\section*{Divergence and curl of vector spherical harmonics with radial factors}

\subsection*{Conventions}

Let $r,\theta,\phi$ be spherical coordinates in a right-handed Cartesian frame, and let $\mathbf n=\mathbf r/r$. The scalar harmonics $Y_{Lm}$ are orthonormal on the unit sphere. They and the Clebsch--Gordan coefficients carry the Condon--Shortley phases. With the spherical basis $\mathbf e_{\pm1}=\mp(\mathbf e_x\pm i\mathbf e_y)/\sqrt2$, $\mathbf e_0=\mathbf e_z$, the vector spherical harmonics are
\begin{equation}\label{def}
\mathbf Y_{JLM}(\mathbf n)=\sum_{m,q}\langle L\,m\,1\,q|J\,M\rangle\,Y_{Lm}(\mathbf n)\,\mathbf e_q .
\end{equation}
The orbital degree $L$ is coupled first and the unit spin second. The rank $J$ is a non-negative integer, and $|M|\le J$. For $J\ge1$ the orbital degree takes the values $J-1$, $J$ and $J+1$; for $J=0$ it takes the single value $1$. Scalar and vector products are taken without complex conjugation. Two constants recur:
\begin{equation}
a=\sqrt{\frac{J}{2J+1}},\qquad b=\sqrt{\frac{J+1}{2J+1}},\qquad a^2+b^2=1 .
\end{equation}

\subsection*{Statement}

Let $f(r)$ be a real or complex function, continuously differentiable on an open interval of $r>0$, with $f'=df/dr$. For $J\ge1$ and every $M$ the divergences are
\begin{align}
\nabla\cdot(f\mathbf Y_{JJM})&=0,\label{d0}\\
\nabla\cdot(f\mathbf Y_{J,J+1,M})&=-b\Big(f'+\frac{J+2}{r}f\Big)Y_{JM},\label{dp}\\
\nabla\cdot(f\mathbf Y_{J,J-1,M})&=a\Big(f'-\frac{J-1}{r}f\Big)Y_{JM},\label{dm}
\end{align}
and the curls are
\begin{align}
\nabla\times(f\mathbf Y_{JJM})&=ia\Big(f'-\frac{J}{r}f\Big)\mathbf Y_{J,J+1,M}+ib\Big(f'+\frac{J+1}{r}f\Big)\mathbf Y_{J,J-1,M},\label{c0}\\
\nabla\times(f\mathbf Y_{J,J+1,M})&=ia\Big(f'+\frac{J+2}{r}f\Big)\mathbf Y_{JJM},\label{cp}\\
\nabla\times(f\mathbf Y_{J,J-1,M})&=ib\Big(f'-\frac{J-1}{r}f\Big)\mathbf Y_{JJM}.\label{cm}
\end{align}
For $J=0$, where $a=0$ and $b=1$, Eq.~\eqref{dp} holds as written and the curl of $f\mathbf Y_{010}$ vanishes.

Both operations preserve $J$ and $M$, and the coefficients do not depend on $M$. The radial operators are of two kinds,
\begin{equation}\label{lad}
\Lambda^+_L=\frac{d}{dr}-\frac{L}{r},\qquad \Lambda^-_L=\frac{d}{dr}+\frac{L+1}{r}.
\end{equation}
A term in which the orbital degree rises from $L$ to $L+1$ contains $\Lambda^+_Lf$, and a term in which it falls from $L$ to $L-1$ contains $\Lambda^-_Lf$.

\subsection*{Two properties of the definition}

The first property is the rotation law. For a proper rotation $\mathcal R$, define the unitary Wigner matrix by $Y_{JM}(\mathcal R^{-1}\mathbf n)=\sum_{M'}Y_{JM'}(\mathbf n)\,\mathcal D^J_{M'M}(\mathcal R)$. The vectors $\mathbf e_q$ transform with $\mathcal D^1$, so the coupling in Eq.~\eqref{def} gives
\begin{equation}\label{rot}
\mathcal R\,\mathbf Y_{JLM}(\mathcal R^{-1}\mathbf n)=\sum_{M'}\mathbf Y_{JLM'}(\mathbf n)\,\mathcal D^J_{M'M}(\mathcal R).
\end{equation}

The second property is the value at the pole $\mathbf n=\mathbf e_z$. There $Y_{Lm}=c_L\delta_{m0}$, with $c_L=\sqrt{(2L+1)/4\pi}$. Hence $\mathbf Y_{JLM}(\mathbf e_z)$ vanishes for $|M|>1$, and for $M=\lambda=0,\pm1$ it is
\begin{equation}\label{pole}
\mathbf Y_{JL\lambda}(\mathbf e_z)=c_J\,h_{L\lambda}\,\mathbf e_\lambda,\qquad h_{L\lambda}=\sqrt{\frac{2L+1}{2J+1}}\,\langle L\,0\,1\,\lambda|J\,\lambda\rangle .
\end{equation}
The closed forms of the Clebsch--Gordan coefficients for spin one give
\begin{equation}\label{tab}
\begin{array}{c|ccc}
h_{L\lambda} & \lambda=1 & \lambda=0 & \lambda=-1\\ \hline
L=J-1 & b/\sqrt2 & a & b/\sqrt2\\
L=J & -1/\sqrt2 & 0 & 1/\sqrt2\\
L=J+1 & a/\sqrt2 & -b & a/\sqrt2
\end{array}
\end{equation}

These two properties settle the case $J=0$. The field $\mathbf Y_{010}$ is invariant under rotations and equals $-\mathbf e_z/\sqrt{4\pi}$ at the pole, so it is $-\mathbf n/\sqrt{4\pi}$. Multiplied by $f$, it has zero curl and the divergence $-(f'+2f/r)/\sqrt{4\pi}$, as stated.

From here on $J\ge1$. At fixed $J$ and $M$, write $Y$ for $Y_{JM}$, and $\mathbf Y_-$, $\mathbf Y_0$, $\mathbf Y_+$ for the vector harmonics with $L=J-1$, $J$, $J+1$.

\subsection*{First derivation: solid harmonics and the product rule}

\paragraph{Step 1. Three fields of definite orbital degree.}
Let $\boldsymbol\ell=-i\,\mathbf r\times\nabla$. Since $\nabla^2=r^{-2}\partial_r r^2\partial_r-\boldsymbol\ell^2/r^2$, a function $r^\nu\Phi(\mathbf n)$ is harmonic for $r>0$ if and only if $\boldsymbol\ell^2\Phi=\nu(\nu+1)\Phi$. The solid harmonics
\begin{equation}
P=r^JY,\qquad Q=r^{-J-1}Y
\end{equation}
are therefore harmonic. A Cartesian derivative of a homogeneous harmonic function is harmonic, and its degree of homogeneity is lower by one. The components of $\nabla P$ have $\nu=J-1$, so their angular parts have orbital degree $J-1$. The components of $\nabla Q$ have $\nu=-J-2$, for which $\nu(\nu+1)=(J+1)(J+2)$, so their angular parts have degree $J+1$. The components of $\boldsymbol\ell Y$ have degree $J$, because $\boldsymbol\ell$ commutes with $\boldsymbol\ell^2$.

Both $\nabla$ and $\boldsymbol\ell$ turn a rotated scalar field into the correspondingly rotated vector field. Each of the three families $\nabla P$, $\nabla Q$ and $\boldsymbol\ell Y$, indexed by $M$, thus obeys the law \eqref{rot}. The vector fields on the sphere whose components have degree $L$ carry the product representation $L\otimes1$, which contains the representation $J$ once. By Schur's lemma, each family on the unit sphere is a multiple of the matching $\mathbf Y_{JLM}$, with a factor independent of $M$.

\paragraph{Step 2. The three factors.}
For $M=0$ the function $Y$ depends on direction through $\cos\theta$, so its tangential gradient vanishes at the pole. At $r=1$ on the polar axis, $\nabla P=Jc_J\mathbf e_z$ and $\nabla Q=-(J+1)c_J\mathbf e_z$. By Eqs.~\eqref{pole} and \eqref{tab}, the values of $\mathbf Y_-$ and $\mathbf Y_+$ there are $ac_J\mathbf e_z$ and $-bc_J\mathbf e_z$. The factors are consequently $J/a$ and $(J+1)/b$.

For the third family take $M=1$. With $\ell_\pm=\ell_x\pm i\ell_y$,
\begin{equation}
\boldsymbol\ell=\frac{1}{\sqrt2}\big(\mathbf e_{-1}\ell_+-\mathbf e_{1}\ell_-\big)+\mathbf e_0\ell_z .
\end{equation}
At the pole $\ell_+Y_{J1}$ and $\ell_zY_{J1}$ vanish, while $\ell_-Y_{J1}=sY_{J0}$ with $s=\sqrt{J(J+1)}$. The value of $\boldsymbol\ell Y_{J1}$ there is $-sc_J\mathbf e_1/\sqrt2$, which is $s$ times that of $\mathbf Y_{JJ1}$. Thus, for every $M$,
\begin{equation}\label{id}
\nabla P=\frac Ja\,r^{J-1}\mathbf Y_-,\qquad \nabla Q=\frac{J+1}{b}\,r^{-J-2}\mathbf Y_+,\qquad \boldsymbol\ell Y=s\,\mathbf Y_0 .
\end{equation}

\paragraph{Step 3. Radial and tangential parts.}
Define the radial field $\mathbf N=\mathbf nY$ and the tangential field $\mathbf T=r\nabla Y/s$. Direct differentiation gives $\nabla P=r^{J-1}(J\mathbf N+s\mathbf T)$ and $\nabla Q=r^{-J-2}[-(J+1)\mathbf N+s\mathbf T]$. Because $sa=Jb$ and $sb=(J+1)a$, Eq.~\eqref{id} becomes
\begin{equation}\label{nt}
\mathbf Y_-=a\mathbf N+b\mathbf T,\qquad \mathbf Y_+=-b\mathbf N+a\mathbf T,\qquad \mathbf Y_0=-i\,\mathbf n\times\mathbf T .
\end{equation}
The inverse relations are $\mathbf N=a\mathbf Y_--b\mathbf Y_+$ and $\mathbf T=b\mathbf Y_-+a\mathbf Y_+$. From $\mathbf n\cdot\mathbf T=0$ and $\mathbf n\times(\mathbf n\times\mathbf T)=-\mathbf T$ it follows that
\begin{align}
\mathbf n\cdot\mathbf Y_-&=aY, & \mathbf n\cdot\mathbf Y_+&=-bY, & \mathbf n\cdot\mathbf Y_0&=0,\label{nd}\\
\mathbf n\times\mathbf Y_-&=ib\mathbf Y_0, & \mathbf n\times\mathbf Y_+&=ia\mathbf Y_0, & \mathbf n\times\mathbf Y_0&=i\mathbf T.\label{nc}
\end{align}

\paragraph{Step 4. The cases $L=J\pm1$.}
For a radial function $G$ and a vector field $\mathbf V$ the product rules are
\begin{equation}\label{pr}
\nabla\cdot(G\mathbf V)=G'\,\mathbf n\cdot\mathbf V+G\,\nabla\cdot\mathbf V,\qquad \nabla\times(G\mathbf V)=G'\,\mathbf n\times\mathbf V+G\,\nabla\times\mathbf V .
\end{equation}
By Eq.~\eqref{id}, the fields $r^{J-1}\mathbf Y_-$ and $r^{-J-2}\mathbf Y_+$ are gradients of harmonic functions, so their divergences and curls vanish. Take $\mathbf V=r^{J-1}\mathbf Y_-$ and $G=r^{1-J}f$, for which $r^{J-1}G'=f'-(J-1)f/r$. The divergence and curl of $f\mathbf Y_-$ are this expression multiplied by $\mathbf n\cdot\mathbf Y_-$ and by $\mathbf n\times\mathbf Y_-$. Equations \eqref{nd} and \eqref{nc} then give \eqref{dm} and \eqref{cm}.

Next take $\mathbf V=r^{-J-2}\mathbf Y_+$ and $G=r^{J+2}f$, for which $r^{-J-2}G'=f'+(J+2)f/r$. Multiplication by $\mathbf n\cdot\mathbf Y_+$ and by $\mathbf n\times\mathbf Y_+$ gives \eqref{dp} and \eqref{cp}.

\paragraph{Step 5. The case $L=J$.}
Since $\boldsymbol\ell$ commutes with functions of $r$, one has $r^J\mathbf Y_0=-(i/s)\,\mathbf r\times\mathbf W$ with $\mathbf W=\nabla P$. Both $\mathbf r$ and $\mathbf W$ are free of curl, so their vector product is free of divergence. Further, $\nabla\cdot\mathbf W=0$, and Euler's theorem for homogeneous functions gives $(\mathbf r\cdot\nabla)\mathbf W=(J-1)\mathbf W$. Therefore
\begin{align}
\nabla\times(\mathbf r\times\mathbf W)&=\mathbf r\,(\nabla\cdot\mathbf W)-\mathbf W(\nabla\cdot\mathbf r)+(\mathbf W\cdot\nabla)\mathbf r-(\mathbf r\cdot\nabla)\mathbf W\nonumber\\
&=[-3+1-(J-1)]\,\mathbf W=-(J+1)\mathbf W .
\end{align}
With Eq.~\eqref{id} and $s=(2J+1)ab$ this yields
\begin{equation}
\nabla\cdot(r^J\mathbf Y_0)=0,\qquad \nabla\times(r^J\mathbf Y_0)=i(2J+1)\,b\,r^{J-1}\mathbf Y_- .
\end{equation}
Apply Eq.~\eqref{pr} with $\mathbf V=r^J\mathbf Y_0$ and $G=r^{-J}f$. The divergence vanishes because $\mathbf n\cdot\mathbf Y_0=0$, which proves \eqref{d0}. The curl is
\begin{equation}
\nabla\times(f\mathbf Y_0)=i\Big(f'-\frac Jrf\Big)(b\mathbf Y_-+a\mathbf Y_+)+i(2J+1)\,b\,\frac fr\,\mathbf Y_- .
\end{equation}
Collecting the terms in $\mathbf Y_-$ gives \eqref{c0} and completes the first derivation.

\subsection*{Second derivation: plane waves and helicity}

\paragraph{Step 1. Superposition of plane waves.}
Let $\mathbf k=k\hat{\mathbf k}$ with $k>0$, and let $j_L$ be the spherical Bessel function. The Rayleigh expansion is
\begin{equation}
e^{i\mathbf k\cdot\mathbf r}=4\pi\sum_{L,m}i^Lj_L(kr)\,Y_{Lm}(\mathbf n)\,Y^*_{Lm}(\hat{\mathbf k}).
\end{equation}
Multiply it by $Y_{Lm}(\hat{\mathbf k})$ and integrate over the directions of $\mathbf k$. The vectors $\mathbf e_q$ are constant, so the sum in Eq.~\eqref{def} can be taken under the integral:
\begin{equation}\label{pw}
j_L(kr)\,\mathbf Y_{JLM}(\mathbf n)=\frac{1}{4\pi i^L}\int d\Omega_k\,e^{i\mathbf k\cdot\mathbf r}\,\mathbf Y_{JLM}(\hat{\mathbf k}).
\end{equation}
The same relation with $L=J$ holds for the scalar $Y$. The integrand is smooth and the domain is compact, so derivatives pass under the integral sign. There the divergence becomes the operation $ik\,\hat{\mathbf k}\cdot{}$ and the curl becomes $ik\,\hat{\mathbf k}\times{}$.

\paragraph{Step 2. Helicity components.}
Choose a rotation $\mathcal R$ with $\mathcal R\mathbf e_z=\hat{\mathbf k}$. Write Eq.~\eqref{rot} for $\mathcal R^{-1}$ at $\mathbf n=\mathbf e_z$, use the unitarity of $\mathcal D^J$, and insert the pole values \eqref{pole}. The result is
\begin{equation}\label{hel}
\mathbf Y_{JLM}(\hat{\mathbf k})=\sum_{\lambda=-1}^{1}h_{L\lambda}\mathbf H_\lambda,\qquad \mathbf H_\lambda=c_J\,\mathcal D^{J}_{M\lambda}(\mathcal R)^*\,\mathcal R\mathbf e_\lambda .
\end{equation}
A preliminary rotation through $\chi$ about the $z$ axis multiplies $\mathcal R\mathbf e_\lambda$ by $e^{-i\lambda\chi}$ and the conjugated Wigner element by $e^{i\lambda\chi}$. The field $\mathbf H_\lambda$ is thus independent of the choice of $\mathcal R$. The scalar rotation law gives $Y(\hat{\mathbf k})=c_J\mathcal D^J_{M0}(\mathcal R)^*$, so that $\mathbf H_0=\hat{\mathbf k}\,Y$.

The basis vectors satisfy $\mathbf e_z\cdot\mathbf e_\lambda=\delta_{\lambda0}$ and $i\,\mathbf e_z\times\mathbf e_\lambda=\lambda\mathbf e_\lambda$. Proper rotations preserve both products, and hence
\begin{equation}\label{eig}
\hat{\mathbf k}\cdot\mathbf H_\lambda=\delta_{\lambda0}Y,\qquad i\,\hat{\mathbf k}\times\mathbf H_\lambda=\lambda\mathbf H_\lambda .
\end{equation}
The operation $i\,\hat{\mathbf k}\times{}$ is the component of the unit spin along $\hat{\mathbf k}$, and its eigenvalue $\lambda$ is the helicity. The divergence selects helicity zero, while the curl multiplies each component by $k\lambda$.

Written out with Eq.~\eqref{tab}, the expansion \eqref{hel} reads
\begin{equation}\label{hx}
\mathbf Y_-=a\mathbf H_0+b\,\frac{\mathbf H_1+\mathbf H_{-1}}{\sqrt2},\quad \mathbf Y_+=-b\mathbf H_0+a\,\frac{\mathbf H_1+\mathbf H_{-1}}{\sqrt2},\quad \mathbf Y_0=-\frac{\mathbf H_1-\mathbf H_{-1}}{\sqrt2}.
\end{equation}
By Eq.~\eqref{eig}, the helicity operator annihilates $\mathbf H_0$ and exchanges the sum and the difference of $\mathbf H_1$ and $\mathbf H_{-1}$. The sum equals $\sqrt2\,(b\mathbf Y_-+a\mathbf Y_+)$. At the argument $\hat{\mathbf k}$ one therefore has $\hat{\mathbf k}\cdot\mathbf Y_{JLM}=h_{L0}Y$ and
\begin{equation}\label{kc}
i\,\hat{\mathbf k}\times\mathbf Y_-=-b\mathbf Y_0,\qquad i\,\hat{\mathbf k}\times\mathbf Y_+=-a\mathbf Y_0,\qquad i\,\hat{\mathbf k}\times\mathbf Y_0=-b\mathbf Y_--a\mathbf Y_+ .
\end{equation}

\paragraph{Step 3. Return to position space.}
Insert these products into the differentiated form of Eq.~\eqref{pw}. A harmonic of degree $L'$ under the integral returns that harmonic at $\mathbf n$, multiplied by $i^{L'-L}j_{L'}(kr)$. The divergence of $j_L\mathbf Y_{JLM}$ is thus $k\,i^{J+1-L}h_{L0}\,j_JY$, that is,
\begin{equation}\label{bd}
\nabla\cdot(j_{J-1}\mathbf Y_-)=-ak\,j_JY,\qquad \nabla\cdot(j_{J+1}\mathbf Y_+)=-bk\,j_JY,\qquad \nabla\cdot(j_J\mathbf Y_0)=0,
\end{equation}
where every Bessel function has the argument $kr$. In the same way Eq.~\eqref{kc} gives
\begin{align}
\nabla\times(j_{J-1}\mathbf Y_-)&=-ibk\,j_J\mathbf Y_0,\qquad \nabla\times(j_{J+1}\mathbf Y_+)=iak\,j_J\mathbf Y_0,\nonumber\\
\nabla\times(j_J\mathbf Y_0)&=ibk\,j_{J-1}\mathbf Y_--iak\,j_{J+1}\mathbf Y_+ .\label{bc}
\end{align}
In terms of the operators \eqref{lad}, the recurrence relations of the spherical Bessel functions are
\begin{equation}
\Lambda^+_L\,j_L(kr)=-k\,j_{L+1}(kr),\qquad \Lambda^-_L\,j_L(kr)=k\,j_{L-1}(kr).
\end{equation}
For $L=J-1$, replace $-kj_J$ by $\Lambda^+_{J-1}j_{J-1}$. For $L=J+1$, replace $kj_J$ by $\Lambda^-_{J+1}j_{J+1}$. For $L=J$, replace $kj_{J-1}$ by $\Lambda^-_Jj_J$ and $-kj_{J+1}$ by $\Lambda^+_Jj_J$. Equations \eqref{bd} and \eqref{bc} then become the six formulas \eqref{d0}--\eqref{cm} for $f=j_L(kr)$, with any $k>0$.

\paragraph{Step 4. Arbitrary radial functions.}
Fix a point at radius $r_0>0$. Divergence and curl are linear differential operators of first order. At that point the difference between the two sides of any of the six formulas, taken component by component, therefore has the form $\alpha f(r_0)+\beta r_0f'(r_0)$, with numbers $\alpha$ and $\beta$ independent of $f$. By Step 3 it vanishes for $f=j_L(kr)$ at every $k>0$, so
\begin{equation}
\alpha\,j_L(x)+\beta x\,\frac{dj_L}{dx}=0\qquad\text{for all }x=kr_0>0 .
\end{equation}
Insert the power series
\begin{equation}
j_L(x)=\frac{x^L}{(2L+1)!!}\Big(1-\frac{x^2}{4L+6}+\cdots\Big).
\end{equation}
Its first two terms require $\alpha+L\beta=0$ and $\alpha+(L+2)\beta=0$, whence $\alpha=\beta=0$. The difference vanishes for every continuously differentiable $f$, which completes the second derivation.

\subsection*{What each route assumes}

Both routes assume three-dimensional Euclidean space, the definition \eqref{def} with its phases, and a radial function that is continuously differentiable near the radius considered, with $r>0$. Both start from the rotation law \eqref{rot} and the pole values \eqref{pole}. Neither uses a result of the other.

The first route works in position space. It relies on the harmonicity of the solid harmonics, on Euler's theorem and the identities of vector calculus, and on Schur's lemma together with the single occurrence of $J$ in $L\otimes1$. From the array \eqref{tab} it takes three entries, $h_{J-1,0}$, $h_{J+1,0}$ and $h_{J,1}$, which fix the size and phase of the three fields. The terms in $f/r$ arise from the powers of $r$ in the solid harmonics. The singularity of $Q$ at the origin lies outside the domain $r>0$.

The second route works with directions in wave-vector space. It relies on the Rayleigh expansion, on the unitarity of the Wigner matrices, and on the recurrences and power series of $j_L$. It uses all nine entries of \eqref{tab} and differentiates no spherical harmonic. The constants $a$ and $b$ enter as helicity amplitudes, and the terms in $f/r$ arise from the Bessel recurrences. Because its last step is pointwise, it needs no Fourier transform of $f$ and no condition at the origin or at infinity.

The signs depend on the order of coupling. Coupling the spin first multiplies $\mathbf Y_{JLM}$ by $(-1)^{L+1-J}$, which reverses $\mathbf Y_0$ and leaves $\mathbf Y_\pm$ unchanged. In that convention the divergence formulas are the same, and the right-hand sides of the three curl formulas change sign.

\subsection*{Gradient and double curl}

The product rule gives $\nabla(fY)=f'\mathbf N+(sf/r)\mathbf T$. With the inverse of Eq.~\eqref{nt} this is
\begin{equation}\label{gr}
\nabla(fY)=a\,(\Lambda^-_Jf)\,\mathbf Y_--b\,(\Lambda^+_Jf)\,\mathbf Y_+ .
\end{equation}
For twice continuously differentiable $f$, multiplying out the radial operators gives
\begin{equation}
\Lambda^-_{J+1}\Lambda^+_Jf=\Lambda^+_{J-1}\Lambda^-_Jf=f''+\frac2rf'-\frac{J(J+1)}{r^2}f\equiv\Delta_Jf .
\end{equation}
Applying Eqs.~\eqref{cp} and \eqref{cm} to the right-hand side of \eqref{c0}, and using $a^2+b^2=1$, one obtains
\begin{equation}\label{cc}
\nabla\times\nabla\times(f\mathbf Y_0)=-(\Delta_Jf)\,\mathbf Y_0 .
\end{equation}

\subsection*{Application: Stokes flow past a sphere}

A silica sphere in a stream of water is modelled as a fixed rigid sphere of radius $R=500$~nm in an unbounded, incompressible Newtonian liquid of assumed viscosity $\eta=0.001$~Pa\,s. Far from the sphere the velocity is $U\mathbf e_z$, with $U=0.1$~mm/s, and the pressure is $p_\infty$. The model takes the flow to be steady, omits inertia and body forces, and imposes no slip at $r=R$. With the vorticity $\boldsymbol\omega=\nabla\times\mathbf u$, the velocity $\mathbf u$ and the pressure $p$ obey
\begin{equation}\label{st}
\nabla\cdot\mathbf u=0,\qquad \nabla p=\eta\nabla^2\mathbf u=-\eta\,\nabla\times\boldsymbol\omega .
\end{equation}

For $J=1$ and $M=0$ the constants are $a=1/\sqrt3$ and $b=\sqrt{2/3}$, and $\sqrt{4\pi}\,Y_{10}=\sqrt3\cos\theta$. Equation \eqref{nt} gives
\begin{align}
\sqrt{4\pi}\,\mathbf Y_{100}&=\cos\theta\,\mathbf n-\sin\theta\,\mathbf e_\theta=\mathbf e_z,\qquad \sqrt{4\pi}\,\mathbf Y_{110}=i\sqrt{3/2}\,\sin\theta\,\mathbf e_\phi,\nonumber\\
\sqrt{4\pi}\,\mathbf Y_{120}&=-\sqrt2\cos\theta\,\mathbf n-\frac{\sin\theta}{\sqrt2}\,\mathbf e_\theta .\label{ex}
\end{align}
The distant stream thus has $J=1$, $M=0$ and $L=0$. Divergence, gradient and double curl preserve $J$ and $M$ and do not couple $L=J\pm1$ to $L=J$, so a solution is sought in the form
\begin{equation}
\mathbf u=\sqrt{4\pi}\,U\,[f(r)\mathbf Y_{100}+g(r)\mathbf Y_{120}],\qquad p=p_\infty+\sqrt{4\pi}\,\psi(r)Y_{10}.
\end{equation}
The boundary conditions are $f(R)=g(R)=0$, with $f\to1$, $g\to0$ and $\psi\to0$ at infinity.

By Eqs.~\eqref{dp} and \eqref{dm}, incompressibility requires
\begin{equation}\label{inc}
af'=b\,(g'+3g/r).
\end{equation}
Equations \eqref{cp} and \eqref{cm} then give the vorticity
\begin{equation}
\boldsymbol\omega=i\sqrt{4\pi}\,U\,w\,\mathbf Y_{110},\qquad w=bf'+a\,(g'+3g/r)=f'/b .
\end{equation}
The curl of the momentum equation in \eqref{st} is $\nabla\times\nabla\times\boldsymbol\omega=0$, which by Eq.~\eqref{cc} means $\Delta_1w=0$. Its solutions are combinations of $r$ and $r^{-2}$, and the condition at infinity excludes the first. Hence $f'$ is proportional to $r^{-2}$, and the two conditions on $f$ give $f'=R/r^2$. Equation \eqref{inc} becomes $(r^3g)'=Rr/\sqrt2$. Integration with $f(R)=g(R)=0$ yields
\begin{equation}
f=1-\frac Rr,\qquad g=\frac{1}{2\sqrt2}\Big(\frac Rr-\frac{R^3}{r^3}\Big),\qquad w=\frac{R}{b\,r^2}.
\end{equation}
By Eq.~\eqref{ex}, $u_r=U(f-\sqrt2\,g)\cos\theta$ and $u_\theta=-U(f+g/\sqrt2)\sin\theta$, that is,
\begin{equation}
u_r=U\Big(1-\frac{3R}{2r}+\frac{R^3}{2r^3}\Big)\cos\theta,\qquad u_\theta=-U\Big(1-\frac{3R}{4r}-\frac{R^3}{4r^3}\Big)\sin\theta .
\end{equation}

The pressure follows from Eq.~\eqref{c0}. Since $\Lambda^-_1w=0$ and $\Lambda^+_1w=-3w/r$,
\begin{equation}
\nabla\times\boldsymbol\omega=\sqrt{4\pi}\,\frac{3UR}{\sqrt2\,r^3}\,\mathbf Y_{120}.
\end{equation}
Comparison with the gradient formula \eqref{gr} requires $\Lambda^-_1\psi=0$ and $b\Lambda^+_1\psi=3\eta UR/(\sqrt2\,r^3)$. Both are satisfied by $\psi=-\sqrt3\,\eta UR/(2r^2)$. The pressure and the vorticity are therefore
\begin{equation}
p=p_\infty-\frac{3\eta UR}{2r^2}\cos\theta,\qquad \boldsymbol\omega=-\frac{3UR}{2r^2}\sin\theta\,\mathbf e_\phi .
\end{equation}

At $r=R$ the velocity and $\partial_ru_r$ vanish, so the Newtonian stresses on the surface are
\begin{equation}
\sigma_{rr}=-p=-p_\infty+\frac{3\eta U}{2R}\cos\theta,\qquad \sigma_{r\theta}=\eta\,\partial_ru_\theta=-\frac{3\eta U}{2R}\sin\theta .
\end{equation}
The constant $p_\infty$ exerts no net force. By axial symmetry the force on the sphere points along $z$, and it is
\begin{equation}
F=2\pi R^2\int_0^\pi(\sigma_{rr}\cos\theta-\sigma_{r\theta}\sin\theta)\sin\theta\,d\theta=2\pi\eta RU+4\pi\eta RU=6\pi\eta RU .
\end{equation}

For the model's parameters the drag is 0.942~pN, of which 0.314~pN comes from the pressure and 0.628~pN from the shear stress. The pressure at the upstream pole exceeds $p_\infty$ by $3\eta U/(2R)$, or 0.300~Pa. The magnitude of the vorticity at the equator of the sphere is $3U/(2R)$, or 300~s$^{-1}$.

The components of $\mathbf Y_{120}$ have orbital degree two and average to zero over directions. The mean velocity on a concentric sphere of radius $r$ is therefore $U(1-R/r)\,\mathbf e_z$, and $g$ measures the departure from that mean. Setting $g'=0$ places the maximum of $g$ at $r=\sqrt3\,R$, here 866~nm, where $g=1/(3\sqrt6)$, or 0.136.

The plot below shows $f$ and $g$ against $r/R$, together with the velocity $u_z/U$ on the axis, $f-\sqrt2\,g$, and in the equatorial plane, $f+g/\sqrt2$; in these units the curves do not depend on $R$, $U$ or $\eta$. All four vanish at the surface, and outside it the $L=2$ term makes the flow slower than the mean on the axis and faster in the equatorial plane. Far from the sphere both $g$ and $1-f$ fall off only as $1/r$, so the uniform stream is approached slowly.

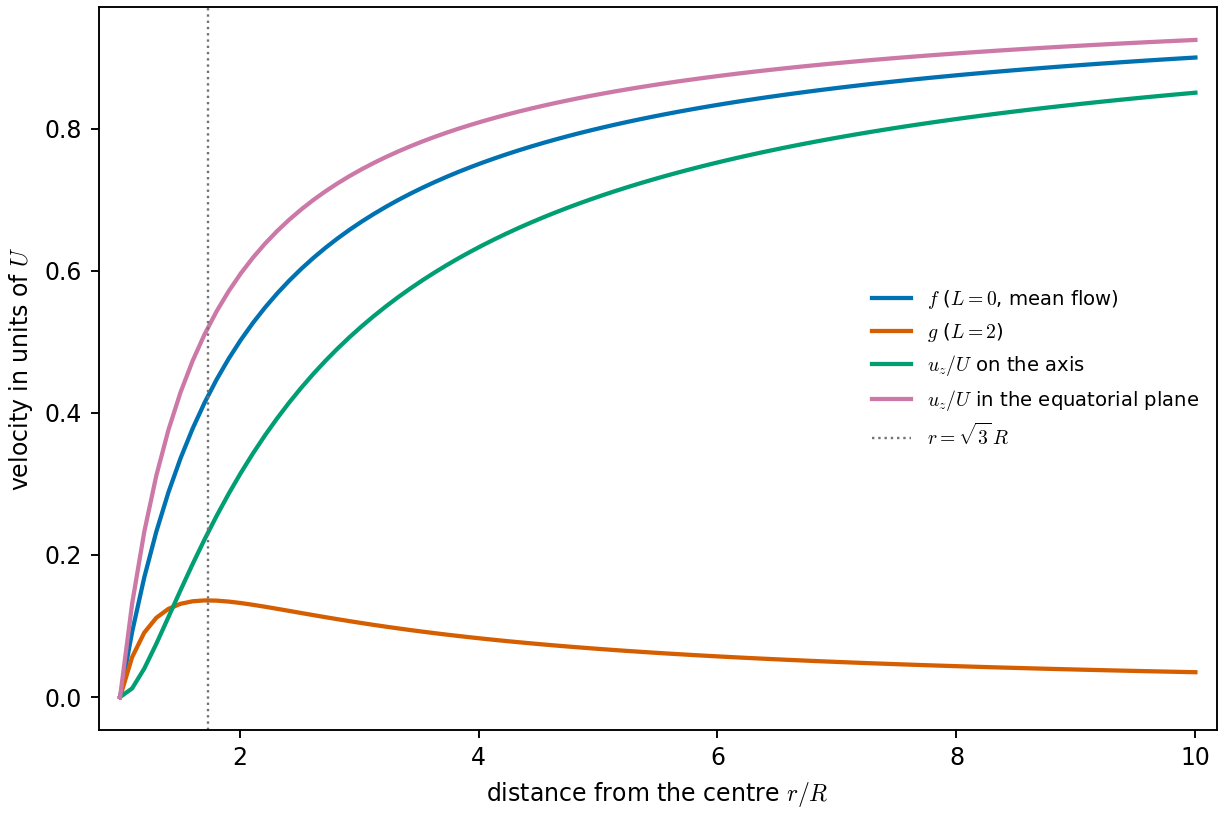

